\section{L\'evy laws for the line cumulants of single emitters in a disordered oxide}

\subsection{One emitter and its two-level defects}

A point emitter sits in a model gate oxide that is amorphous and thick enough to contain a ball of volume $V$ around it. The ball holds $N$ two-level defects, placed independently and uniformly, with density $\rho=N/V$. Defect $i$ lies at distance $r_i$. When it is in its upper level, it shifts the transition energy of the emitter by
\begin{equation}
\Delta_i=\sigma_i J_0\left(\frac{r_0}{r_i}\right)^3=\frac{\sigma_i A}{v_i},\qquad
v_i=\frac{4\pi r_i^3}{3},\qquad A=\frac{4\pi}{3}J_0r_0^3 ,
\end{equation}
where $J_0>0$ is the size of the shift at the reference distance $r_0$. The signs $\sigma_i=\pm1$ are equally probable and independent. There is no smallest distance. The defects do not interact, and all have the same level splitting $E$, so that each occupies its upper level with probability
\begin{equation}
p=\frac{1}{e^{E/k_BT}+1}.
\end{equation}

Energies are counted from the line with all defects in their lower level, and the natural width is set to zero. Modulation is slow: every defect configuration lasts long enough to give its own sharp line, and the recording is long enough to visit all configurations with their equilibrium weights. With $n_i=0$ or $1$, the recorded line is then the probability distribution of
\begin{equation}
\epsilon=\sum_i n_i\Delta_i .
\end{equation}
Its cumulants $k_j$ follow from the logarithm of its generating function,
\begin{equation}
\ln\langle e^{\tau\epsilon}\rangle=\sum_i\ln\left(1-p+p\,e^{\tau\Delta_i}\right)
=\sum_{j\ge1}\frac{k_j\tau^j}{j!},\qquad
k_j=b_j(p)\sum_i\Delta_i^{\,j},
\end{equation}
where
\begin{equation}
b_1=p,\quad b_2=p(1-p),\quad b_3=p(1-p)(1-2p),\quad b_4=p(1-p)[1-6p(1-p)].
\end{equation}
Thus $k_1$ is the line's mean position and $\sqrt{k_2}$ its standard deviation. Each defect contributes to $k_j$ a term proportional to $r_i^{-3j}$. For one emitter the positions and signs are fixed, and the cumulants are numbers. They become random variables across emitters, each with its own independent surroundings.

\subsection{The smallest case: one defect}

Let $D=\rho A$, which is the size of the shift from a defect at $v=1/\rho$, and write $v_i=Vu_i$ with $u_i$ uniform between 0 and 1. Then
\begin{equation}
\Delta_i=\frac{\sigma_iD}{N u_i}.
\end{equation}
For $N=1$ the line consists of two sharp components, at 0 and at $\Delta_1$, with weights $1-p$ and $p$. Its first two cumulants are
\begin{equation}
k_1=\frac{\sigma_1pD}{u_1},\qquad k_2=\frac{S^2}{u_1^2},\qquad S=D\sqrt{p(1-p)} .
\end{equation}
The condition $k_2>K$ means $u_1<S/\sqrt K$, which has probability $S/\sqrt K$ for $K\ge S^2$. Differentiation gives the density of $k_2$, and the same argument with two equally probable signs gives that of $k_1$:
\begin{equation}
P_1(k_2)=\frac{S}{2}\,k_2^{-3/2}\quad(k_2>S^2),\qquad
P_1(k_1)=\frac{pD}{2k_1^2}\quad(|k_1|>pD).
\label{eq:one}
\end{equation}
One defect therefore already produces both power laws. The sharp lower limits in Eq.~(\ref{eq:one}) come from the finite ball. They change when more defects are admitted at the same density.

\subsection{Any number of defects, and the limit}

The defects are independent, so the transform of a sum over them is the $N$th power of the transform for one. For $k_2$, which is positive, take the Laplace transform with $s>0$. The substitution $x=1/u$ and one integration by parts give, with $z=S\sqrt s/N$,
\begin{equation}
\langle e^{-sk_2}\rangle_N=\left[\int_0^1e^{-z^2/u^2}\,du\right]^N
=\left[e^{-z^2}-\sqrt\pi\,z\,\mathrm{erfc}\,z\right]^N .
\label{eq:k2N}
\end{equation}
For $k_1$ take the Fourier transform. The average over signs leaves a cosine, and with $y=pD|t|/N$
\begin{equation}
\langle e^{itk_1}\rangle_N=\left[\int_0^1\cos\frac{y}{u}\,du\right]^N
=\left[\cos y-y\left(\frac{\pi}{2}-\mathrm{Si}\,y\right)\right]^N,
\label{eq:k1N}
\end{equation}
where $\mathrm{Si}\,y=\int_0^y(\sin x/x)\,dx$.

Now let $N$ and $V$ grow at fixed $\rho$. Expansion of the bracket in Eq.~(\ref{eq:k2N}) for small $z$ gives $1-\sqrt\pi z+z^2+\dots$, hence
\begin{equation}
\ln\langle e^{-sk_2}\rangle_N=-\sqrt{\pi s}\,S+\left(1-\frac{\pi}{2}\right)\frac{S^2s}{N}+O(N^{-2}).
\end{equation}
The bracket in Eq.~(\ref{eq:k1N}) begins with $1-\pi y/2$. The limits are
\begin{equation}
\langle e^{itk_1}\rangle=e^{-\gamma|t|},\quad \gamma=\frac{\pi}{2}pD;\qquad
\langle e^{-sk_2}\rangle=e^{-2\sqrt{cs}},\quad c=\frac{\pi}{4}S^2=\frac{\pi}{4}p(1-p)D^2 .
\label{eq:limits}
\end{equation}

Fourier inversion of the first limit gives a Cauchy law. The second belongs to the one-sided L\'evy law:
\begin{equation}
P(k_1)=\frac{1}{\pi}\frac{\gamma}{k_1^2+\gamma^2},\qquad
P(k_2)=\sqrt{\frac{c}{\pi}}\;k_2^{-3/2}e^{-c/k_2}\quad(k_2>0).
\label{eq:laws}
\end{equation}
To verify the latter, put $k_2=c/x^2$ and $\beta=\sqrt{cs}$. Its Laplace transform becomes
\begin{equation}
\frac{2}{\sqrt\pi}F(\beta),\qquad F(\beta)=\int_0^\infty e^{-x^2-\beta^2/x^2}\,dx .
\end{equation}
Differentiation with respect to $\beta$, followed by the substitution $x\to\beta/x$, gives $F'=-2F$. Since $F(0)=\sqrt\pi/2$, the transform is $e^{-2\beta}$, as required. Convergence of the transforms implies convergence of the distributions by the continuity theorem.

The tails of Eq.~(\ref{eq:laws}) can be compared with the one-defect densities. For large arguments they are $\gamma/(\pi k_1^2)=pD/(2k_1^2)$ and $\sqrt{c/\pi}\,k_2^{-3/2}=(S/2)k_2^{-3/2}$. These are the densities of Eq.~(\ref{eq:one}), prefactors included. The additional defects change the law at small arguments and leave the leading tail as it was.

The plot below shows the L\'evy law for $k_2$ and the power law $(S/2)k_2^{-3/2}$, in units of $S$ at fixed $\rho$ and $p$. For one defect the density is the part of the straight line to the right of the marked limit $k_2=S^2$, and zero to the left. The L\'evy law instead passes through a smooth maximum below this limit and approaches the same line at large $k_2$.

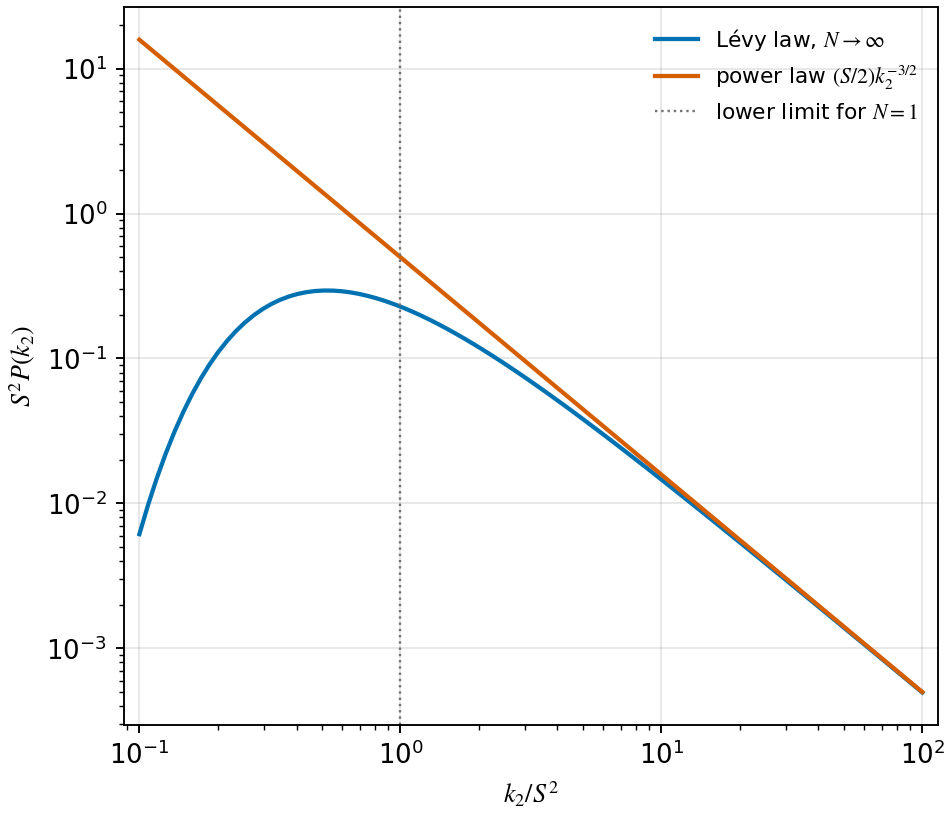

The table lists the transforms at $S\sqrt s=1$ for $k_2$ and at $pD|t|=1$ for $k_1$. The last row is the limit.

\begin{center}
\begin{tabular}{lcc}
\hline
$N$ & $\langle e^{-sk_2}\rangle_N$ & $\langle e^{itk_1}\rangle_N$\\
\hline
1 & 0.0891 & -0.0844\\
2 & 0.1252 & 0.1147\\
4 & 0.1466 & 0.1662\\
16 & 0.1639 & 0.1981\\
$\infty$ & 0.1699 & 0.2079\\
\hline
\end{tabular}
\end{center}

\subsection{Numbers for the model oxide}

Let the temperature be 2 K. The assumed defect parameters are a splitting $E$ of 0.1 meV, a shift $J_0$ of 0.002 meV at $r_0$ equal to 10 nm, and a density of one defect per cube of edge 20 nm. They give $p$ = 0.359 and $D$ = 1.05 $\mu$eV. The Cauchy law for the line position has the half-width $\gamma$ = 0.590 $\mu$eV, and the L\'evy parameter is $c$ = 0.198 $\mu$eV$^2$. These values belong to the model.

The substitution $k_2=c/x^2$ also gives the cumulative probability
\begin{equation}
\mathrm{Prob}(k_2<K)=\mathrm{erfc}\sqrt{c/K}.
\end{equation}
Setting it to one half gives a median of 0.933 $\mu$eV for the standard deviation $\sqrt{k_2}$. A fraction 0.0538 of the emitters has a standard deviation above ten times this median. For the position, the fraction with $|k_1|>10\gamma$ is $(2/\pi)\arctan(1/10)$ = 0.0635.

The one-defect model can be compared directly with the limit. The probability that $\sqrt{k_2}$ exceeds $10S$ is $1/10$ for one defect and $\mathrm{erf}(\sqrt\pi/20)$ = 0.09974 for the L\'evy law. The average of $k_2$ over emitters diverges in both cases, because $k_2P(k_2)$ falls as $k_2^{-1/2}$. A median is finite and can serve as the typical value.

\subsection{The general statement}

Now let the defects differ. Replace $\sigma_i$ by a random coupling factor $g_i$, which may contain orientation and strength, and let $p_i$ vary as well. The pairs $(g_i,p_i)$ are independent of one another and of the distances. At given $p_i$, the values $g_i$ and $-g_i$ are equally probable. Define
\begin{equation}
m_j=|g|\,|b_j(p)|^{1/j},
\end{equation}
and let its average $\langle m_j\rangle$ be finite and nonzero.

Take first an even $j$ for which $b_j(p)$ has one sign for all defects. With $w=Nu$, the transform for one defect differs from 1 by $1/N$ times
\begin{equation}
\left\langle\int_0^N\left[1-e^{-s(Dm_j/w)^j}\right]dw\right\rangle
\longrightarrow D\langle m_j\rangle s^{1/j}\int_0^\infty\left[1-e^{-q^{-j}}\right]dq .
\end{equation}
The integrand is nonnegative, so monotone convergence justifies the limit. The last integral is $\Gamma(1-1/j)$, by parts. The $N$th power then gives
\begin{equation}
\langle e^{-s|k_j|}\rangle=\exp\left[-\Gamma\left(1-\tfrac1j\right)D\langle m_j\rangle s^{1/j}\right]\qquad(j\ \mathrm{even}).
\label{eq:even}
\end{equation}
For odd $j$ the symmetry of $g$ replaces the exponential by a cosine, and the same steps lead to
\begin{equation}
\langle e^{itk_j}\rangle=\exp\left[-C_jD\langle m_j\rangle|t|^{1/j}\right],\qquad
C_1=\frac{\pi}{2},\quad C_j=\Gamma\left(1-\tfrac1j\right)\cos\frac{\pi}{2j}\quad(j\ge3).
\label{eq:odd}
\end{equation}
The power of $s$ or $|t|$ in the exponent is the index of a stable law. It is $1/j$: the Cauchy law has index 1 and the L\'evy law of $k_2$ has index $1/2$. Odd cumulants have symmetric laws. Even ones have one-sided laws on the half-axis selected by the sign of $b_j$. Since $b_2>0$ for $0<p<1$, $k_2$ is positive. In the numerical model $b_4$ = −0.0876, so there $k_4$ is negative for every emitter.

With identical defects and $|g|=1$, Eqs.~(\ref{eq:even}) and (\ref{eq:odd}) reduce to Eq.~(\ref{eq:limits}). Diversity among the defects changes the scale of each law and keeps its form. For $k_2$,
\begin{equation}
c=\frac{\pi}{4}D^2\left\langle|g|\sqrt{p(1-p)}\right\rangle^2 .
\end{equation}

As an example, keep $|g|=1$ and spread the splittings evenly between 0 and $E_m$. Because $\sqrt{p(1-p)}=1/[2\cosh(E/2k_BT)]$,
\begin{equation}
\left\langle\sqrt{p(1-p)}\right\rangle=\frac{2k_BT}{E_m}\arctan\left[\tanh\frac{E_m}{4k_BT}\right].
\end{equation}
For an assumed $E_m$ of 0.2 meV and otherwise unchanged parameters, the median standard deviation is 0.988 times that of the single-splitting model.

If $E_m\to\infty$ at a fixed density $n_0=\rho/E_m$ of defects per volume and energy, the averages give
\begin{equation}
\rho\langle p\rangle\to n_0k_BT\ln2,\qquad
\rho\left\langle\sqrt{p(1-p)}\right\rangle\to\frac{\pi}{2}n_0k_BT .
\end{equation}
Both scales are then proportional to temperature:
\begin{equation}
\gamma=\frac{\pi\ln2}{2}An_0k_BT,\qquad
\sqrt c=\frac{\pi^{3/2}}{4}An_0k_BT .
\end{equation}
Their ratio $\sqrt c/\gamma=\sqrt\pi/(2\ln2)$ = 1.28 contains neither the coupling nor the density. The two-level model with one splitting thus has the same pair of laws as this broad distribution, with different scales.